\section{The triplet-fragment premise in two-pair recoupling}

\subsection{One amplitude for two pairs}

Take four electrons in four orthonormal site orbitals, one electron per site, with the sites numbered $1,2,3,4$ around a ring. Perfect pairing (PP) places them in two singlet pairs, $k=(1,2)$ and $l=(3,4)$. For the pair on sites $a$ and $b$, with $g,u=(a\pm b)/\sqrt2$, the PP geminal reduces under single occupancy to $(gg-uu)/\sqrt2=(ab+ba)/\sqrt2$, multiplied by the singlet spin function. The spatial part is then fixed, and the spin functions carry all remaining freedom. They are written in the site order $1,2,3,4$.

The singlet and triplet functions of a pair are
\begin{equation}
 s=\frac{\alpha\beta-\beta\alpha}{\sqrt2},\qquad
 t_+=\alpha\alpha,\quad t_0=\frac{\alpha\beta+\beta\alpha}{\sqrt2},\quad t_-=\beta\beta .
\end{equation}
Two pairs form a total singlet in two ways: both pairs are singlets, or both are triplets coupled to zero spin,
\begin{equation}
 |SS\rangle=s_{12}s_{34},\qquad
 |TT\rangle=\frac{t_+t_- - t_0t_0+t_-t_+}{\sqrt3}.
\end{equation}
In $|TT\rangle$ the first factor of each product belongs to pair $k$ and the second to pair $l$. A singlet and a triplet cannot couple to zero, so these two orthonormal functions span the whole singlet space of four spins. Adding $|TT\rangle$ to PP therefore gives, up to normalisation, every singlet of the singly occupied space that has a nonzero $|SS\rangle$ component:
\begin{equation}
 |\Psi\rangle=|SS\rangle+\lambda|TT\rangle .
\end{equation}
This is intermediate normalisation: the coefficient of $|SS\rangle$ is one, and $\lambda$ is the recoupling amplitude.

Coupled cluster valence bond (CCVB) carries this amplitude over to $n$ pairs. Let $Q_{kl}$ replace the singlets on pairs $k$ and $l$ by their $TT$ combination, and let it give zero unless both pairs are singlets. Then
\begin{equation}
 |\Psi_{\rm CCVB}\rangle=\exp\Bigl(\sum_{k<l}\lambda_{kl}Q_{kl}\Bigr)|S_1S_2\cdots S_n\rangle .
\end{equation}
Products of two $Q$ operators that share a pair vanish, so each term of the exponential recouples disjoint sets of two pairs. There is one amplitude for each choice of two pairs, $n(n-1)/2$ in all. The ring has $n=2$ and a single amplitude.

\subsection{Where the premise enters}

The limiting value $|\lambda|=1/\sqrt3$ belongs to a state in which two fragments, each taking one electron from each pair, are triplets. Let the fragments be the diagonals of the ring, $A=(1,3)$ and $B=(2,4)$. To find $\lambda$, one needs the action of $\mathbf S_1\cdot\mathbf S_3$ in the pair basis, with spins in units of $\hbar$.

A singlet has no total spin, so $(\mathbf S_1+\mathbf S_2)s_{12}=0$. Direct action of the spin operators gives
\begin{equation}
 \mathbf S_1s_{12}=\tfrac12\mathbf T_{12},\qquad
 \mathbf S_2s_{12}=-\tfrac12\mathbf T_{12},
\end{equation}
where $T_x=(t_- - t_+)/\sqrt2$, $T_y=i(t_++t_-)/\sqrt2$ and $T_z=t_0$. The same holds for sites 3 and 4. Multiplying the components out yields
\begin{equation}
 \mathbf T_{12}\cdot\mathbf T_{34}=-(t_+t_-+t_-t_+)+t_0t_0=-\sqrt3\,|TT\rangle .
\end{equation}
It follows that
\begin{align}
 \mathbf S_1\cdot\mathbf S_3|SS\rangle=\mathbf S_2\cdot\mathbf S_4|SS\rangle&=-\frac{\sqrt3}{4}|TT\rangle,\\
 \mathbf S_2\cdot\mathbf S_3|SS\rangle=\mathbf S_4\cdot\mathbf S_1|SS\rangle&=+\frac{\sqrt3}{4}|TT\rangle .
\end{align}
In $|TT\rangle$ the two pair spins equal one and couple to zero, so $(\mathbf S_1+\mathbf S_2)\cdot(\mathbf S_3+\mathbf S_4)=(0-2-2)/2=-2$. Triplet functions are even under exchange of the two sites of a pair. The four scalar products in this sum therefore have equal expectation values, $-1/2$ each.

In the basis $(|SS\rangle,|TT\rangle)$ both diagonals thus have the matrix
\begin{equation}
 \mathbf S_1\cdot\mathbf S_3=\mathbf S_2\cdot\mathbf S_4=
 \begin{pmatrix}0&-\sqrt3/4\\-\sqrt3/4&-1/2\end{pmatrix}.
\end{equation}
Its eigenvalues are $1/4$, for two triplet fragments, and $-3/4$, for two singlet fragments. Here the premise enters: the state is required to have the eigenvalue $1/4$. The first row of the eigenvalue equation then reads $-(\sqrt3/4)\lambda=1/4$, whence
\begin{equation}
 \lambda_0=-\frac1{\sqrt3}.
\end{equation}
The normalised fragment states are
\begin{align}
 |T_F\rangle&=\frac{\sqrt3}{2}|SS\rangle-\frac12|TT\rangle,\\
 |S_F\rangle&=\frac12|SS\rangle+\frac{\sqrt3}{2}|TT\rangle .
\end{align}
The sign of $\lambda_0$ is tied to the labelling. Exchanging labels 3 and 4 reverses $|SS\rangle$ and leaves $|TT\rangle$ unchanged, so fragments $(1,4)$ and $(2,3)$ give $+1/\sqrt3$. The magnitude is the same.

The spin algebra fixes $\lambda_0$ once the fragments are triplets. Whether they are triplets is decided by the Hamiltonian.

\subsection{What the ring supplies}

Consider the half-filled Hubbard ring with hopping $t_a$ on bonds $12$ and $34$, hopping $t_b$ on bonds $23$ and $41$, and on-site repulsion $U$. There is no hopping along the diagonals. On a single bond with hopping $t$, the covalent singlet couples with magnitude $2t$ to the even combination of the two doubly occupied configurations, which lies at energy $U$. The lower root is
\begin{equation}
 E_s=\frac{U-\sqrt{U^2+16t^2}}2=-\frac{4t^2}{U}+O(t^4/U^3),
\end{equation}
while the Pauli principle blocks hopping in the triplet. To second order in the hopping, a return to single occupancy must use the same bond as the departure. The ring is therefore a sum of bond terms $J_{ij}(\mathbf S_i\cdot\mathbf S_j-\frac14)$ with $J_{ij}=4t_{ij}^2/U$. This is its Heisenberg limit. The constants are dropped from here on.

Define the mean exchange and the alternation by
\begin{equation}
 J=\frac{2(t_a^2+t_b^2)}{U},\qquad
 \delta=\frac{t_a^2-t_b^2}{t_a^2+t_b^2},
\end{equation}
so that the bonds inside the pairs have exchange $J(1+\delta)$ and those between the pairs $J(1-\delta)$. All four bonds run from fragment $A$ to fragment $B$. To follow the premise to separated fragments as well, add a ferromagnetic coupling $K\ge0$ inside each fragment; the Hubbard ring defined above has $K=0$. The Hamiltonian becomes $H=H_0+V$ with
\begin{align}
 H_0&=J(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)
      -K(\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_4),\\
 V&=J\delta(\mathbf S_1-\mathbf S_3)\cdot(\mathbf S_2-\mathbf S_4).
\end{align}
For $J>0$, $K\ge0$ and $|\delta|<1$, the Lieb--Mattis theorem for two equal sublattices makes the ground state a singlet, so the two-dimensional space suffices.

$H_0$ commutes with the squared spin of each fragment. Its singlet energies are
\begin{equation}
 E_T=-2J-\frac K2,\qquad E_S=\frac{3K}{2},\qquad E_S-E_T=2(J+K).
\end{equation}
With equal bonds, $\delta=0$, the ground state is $|T_F\rangle$ and $\lambda=\lambda_0$, even at $K=0$. The uniform ring satisfies the premise although its fragments are coupled by $J$. What breaks the premise is $V$: the difference $\mathbf S_1-\mathbf S_3$ is odd under exchange of the sites of $A$ and turns a fragment triplet into a singlet, and $\mathbf S_2-\mathbf S_4$ does the same to $B$.

\subsection{The first correction}

In the pair basis the perturbation is
\begin{equation}
 V=J\delta\begin{pmatrix}-3/2&-\sqrt3/2\\-\sqrt3/2&3/2\end{pmatrix}.
\end{equation}
Acting on the fragment state it gives $V|T_F\rangle=-\sqrt3J\delta|S_F\rangle$, with no diagonal part. First-order perturbation theory yields $|\Psi\rangle\propto|T_F\rangle+c|S_F\rangle$ with
\begin{equation}
 c=-\frac{\langle S_F|V|T_F\rangle}{E_S-E_T}
  =\frac{\sqrt3}{2}\,\frac{J\delta}{J+K}.
\end{equation}
Return to the pair basis and divide the coefficient of $|TT\rangle$ by that of $|SS\rangle$:
\begin{equation}
 \lambda=-\frac1{\sqrt3}\,\frac{1-\sqrt3c}{1+c/\sqrt3}
 =-\frac1{\sqrt3}\left(1-\frac{4c}{\sqrt3}\right)+O(c^2).
\end{equation}
Inserting $c$ gives the first correction,
\begin{equation}
 \boxed{\;\lambda=-\frac1{\sqrt3}\left(1-\frac{2J\delta}{J+K}\right)+O(\delta^2)\;}
\end{equation}
Stronger bonds inside the pairs, $\delta>0$, reduce the magnitude of the amplitude; stronger bonds between them increase it. If the fragments are pulled apart, $J\to0$ at fixed $K>0$, the correction vanishes for every $|\delta|<1$. This is the sense in which the amplitude tends to magnitude $1/\sqrt3$ on separation into triplet fragments.

The two-state problem also has a closed solution. Write the normalised state as $\cos\theta|T_F\rangle+\sin\theta|S_F\rangle$. Diagonalisation gives
\begin{equation}
 \tan2\theta=\frac{\sqrt3J\delta}{J+K},\qquad
 \lambda=-\tan\left(\frac\pi6-\theta\right),
\end{equation}
with energy $E=-J+K/2-\sqrt{(J+K)^2+3J^2\delta^2}$. Expanding the tangent about $\theta=0$ reproduces the boxed result.

\subsection{The amplitude equation of the ring}

Set $K=0$. Projecting $H|\Psi\rangle=E|\Psi\rangle$ on $|SS\rangle$ and $|TT\rangle$ gives
\begin{align}
 E&=-\frac32J(1+\delta)+\frac{\sqrt3}{2}J(1-\delta)\lambda,\\
 E\lambda&=\frac{\sqrt3}{2}J(1-\delta)+\left[\frac12J(1+\delta)-J(1-\delta)\right]\lambda .
\end{align}
These are the projected coupled cluster equations for two pairs. They coincide with the eigenvalue problem because $|SS\rangle$ and $|TT\rangle$ span the singlet space. Eliminating $E$ leaves
\begin{equation}
 \frac{\sqrt3}{2}(1-\delta)\lambda^2-(1+3\delta)\lambda-\frac{\sqrt3}{2}(1-\delta)=0 .
\end{equation}
The energy rises with $\lambda$ for $\delta<1$, so the ground state takes the lower root,
\begin{equation}
 \lambda=\frac{1+3\delta-2\sqrt{1+3\delta^2}}{\sqrt3(1-\delta)} .
\end{equation}
As $\delta\to1$ the two pairs decouple and $\lambda\to0$, which restores PP. The part beyond first order follows by subtraction:
\begin{equation}
 \sqrt3|\lambda|-(1-2\delta)=\frac{2\left(\sqrt{1+3\delta^2}-1-\delta^2\right)}{1-\delta}
 =\delta^2+O(\delta^3).
\end{equation}
For $0<|\delta|<1$ the right-hand side is positive, since $1+3\delta^2-(1+\delta^2)^2=\delta^2(1-\delta^2)>0$. For nonzero $\delta$ with $-1<\delta\le1/2$ the linear formula therefore places the magnitude too low.

The energy shows why the linear term in $\lambda$ matters. The exact energy is
\begin{equation}
 E=-J-J\sqrt{1+3\delta^2}=-2J-\frac32J\delta^2+O(\delta^4).
\end{equation}
If the amplitude is frozen at $\lambda_0$, the expectation value of $H$ is $-2J$, with an error of second order in $\delta$. The projected energy with the frozen amplitude is instead
\begin{equation}
 E_{\rm proj}(\lambda_0)=-2J-J\delta ,
\end{equation}
with an error of first order. The first correction to $\lambda$ contributes $+J\delta$ and cancels it. For $0<\delta<1$ the frozen projected energy lies below the exact one, because $\sqrt{1+3\delta^2}<1+\delta$ there.

\subsection{Size in the four-site ring}

Take a model ring with assumed parameters $t_a=0.21$ eV, $t_b=0.20$ eV and $U=8$ eV. The mean exchange is $J=21.0$ meV and the alternation is $\delta=0.0488$. The boxed formula lowers the magnitude of the amplitude by $9.75$\,\%, from $0.5774$ to $0.5211$. The closed solution gives $0.5225$, a reduction of $9.50$\,\%.

The hopping difference enters with a sizeable factor. With $t_{a,b}=\bar t(1\pm\varepsilon)$ one has $\delta=2\varepsilon/(1+\varepsilon^2)$, so the relative reduction is $4\varepsilon$ to first order, twice the relative hopping difference $(t_a-t_b)/\bar t=2\varepsilon$. In the model ring that difference is $4.88$\,\%.

The weight of singlet fragments in the normalised state is second order:
\begin{equation}
 w=\sin^2\theta=\frac12\left(1-\frac1{\sqrt{1+3\delta^2}}\right)=\frac34\delta^2+O(\delta^4).
\end{equation}
Here it is $0.177$\,\%. Freezing the amplitude at $\lambda_0$ raises the expectation value of the energy by $0.0748$ meV, but shifts the projected energy by $-0.950$ meV from the exact value. The same departure from triplet fragments thus appears at first order in the amplitude and in the frozen projected energy, and at second order in the weight and in the expectation value.

Stronger alternation tests the linear formula. The table lists three assumed hopping ratios at $K=0$; the amplitudes are divided by the triplet-fragment value.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_b/t_a$ & $\delta$ & $\sqrt3|\lambda|$, closed & $1-2\delta$ & $w$ (\%)\\
\hline
0.9 & 0.105 & 0.802 & 0.790 & 0.806\\
0.8 & 0.220 & 0.616 & 0.561 & 3.26\\
0.6 & 0.471 & 0.318 & 0.0588 & 11.2\\
\hline
\end{tabular}
\end{center}

The ratio $t_b/t_a$ alone sets these entries, because $U$ cancels from $\delta$. The linear formula would bring the amplitude to zero at $\delta=1/2$, whereas the closed solution reaches zero at $\delta=1$, where the bonds between the pairs vanish.

The two curves leave the triplet-fragment value with the same slope and then separate: the linear formula crosses the PP line and changes sign, while the closed solution bends and meets that line only at $\delta=1$. Plotted is $-\sqrt3\lambda$, the amplitude divided by $\lambda_0$, against the alternation $\delta$ at fixed $K=0$.

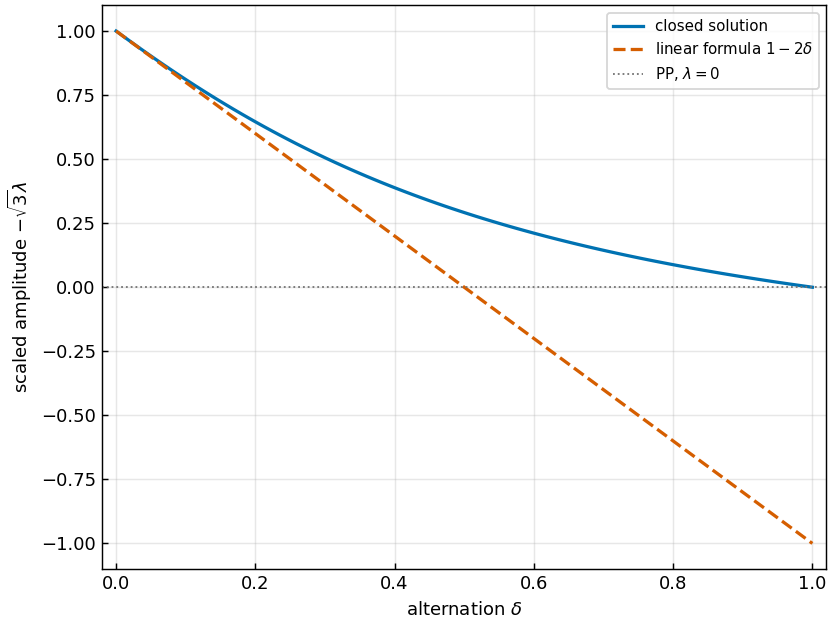

The choice of pairs can be reversed without changing the ring. If the pairs are drawn on the weaker bonds, $\delta$ changes sign, and the closed amplitude of the model ring has magnitude $0.6349$ instead of $0.5225$. The energy depends on $\delta^2$ and is the same in both descriptions. The value $1/\sqrt3$ is common to both pairings when the bonds are equal and the diagonals are pure triplets.